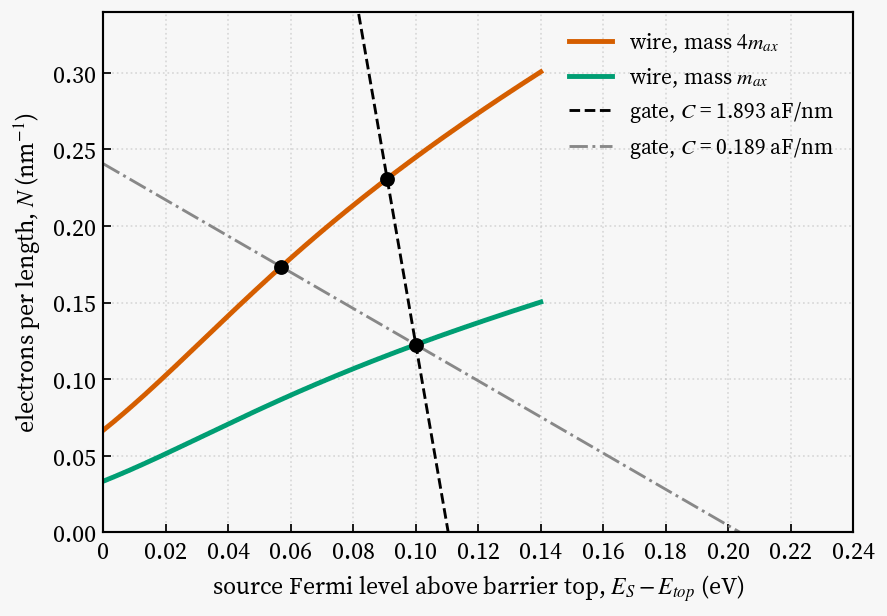

1. **Start at the black dots.** Each is an operating point of a model nanowire transistor (InAs-like, 10 nm thick, 300 K, drain at 0.30 V). The solid curve counts the electrons the wire holds at a given barrier height; the straight line gives the number the gate can balance. Only a crossing satisfies both.

2. **Compare the solid curves at one horizontal position.** Orange stands twice as high as teal. Its axial mass is four times larger, a hypothetical change with all else kept, and the number of occupied states grows as the square root of the mass.

3. **Find the dot shared by both gate lines.** It lies on teal, because each gate voltage was chosen to give the lighter wire the same barrier. The slopes differ because a gate of smaller capacitance $C$ needs more voltage to balance each added electron.

4. **From there, follow each line up to orange.** Both paths lead left: the extra electrons repel one another and raise the barrier top $E_{top}$ towards the source Fermi level $E_S$. Along the grey line the charge therefore grows only from about 0.12 to 0.17 nm⁻¹, well short of doubling.

5. **Now read the horizontal axis as a current scale.** Without scattering, and with one subband, heavier electrons are more numerous but slower in the same proportion. Mass cancels, and at this drain voltage

$$I \approx (77.5\ \mu\text{A/eV})\,(E_S-E_{top}).$$

The shared dot gives $77.5 \times 0.100 \approx 7.8$ μA. The dot higher on the dashed line, near 0.091 eV, gives about 7.1 μA: more charge, less current.

6. **Estimate the last current yourself.** Drop a vertical from the dot where grey meets orange, and multiply. The full thermal formula gives 4.6 μA. Your result should fall slightly short, since the linear rule omits part of the thermal tail, which matters more as $E_S$ nears the barrier top.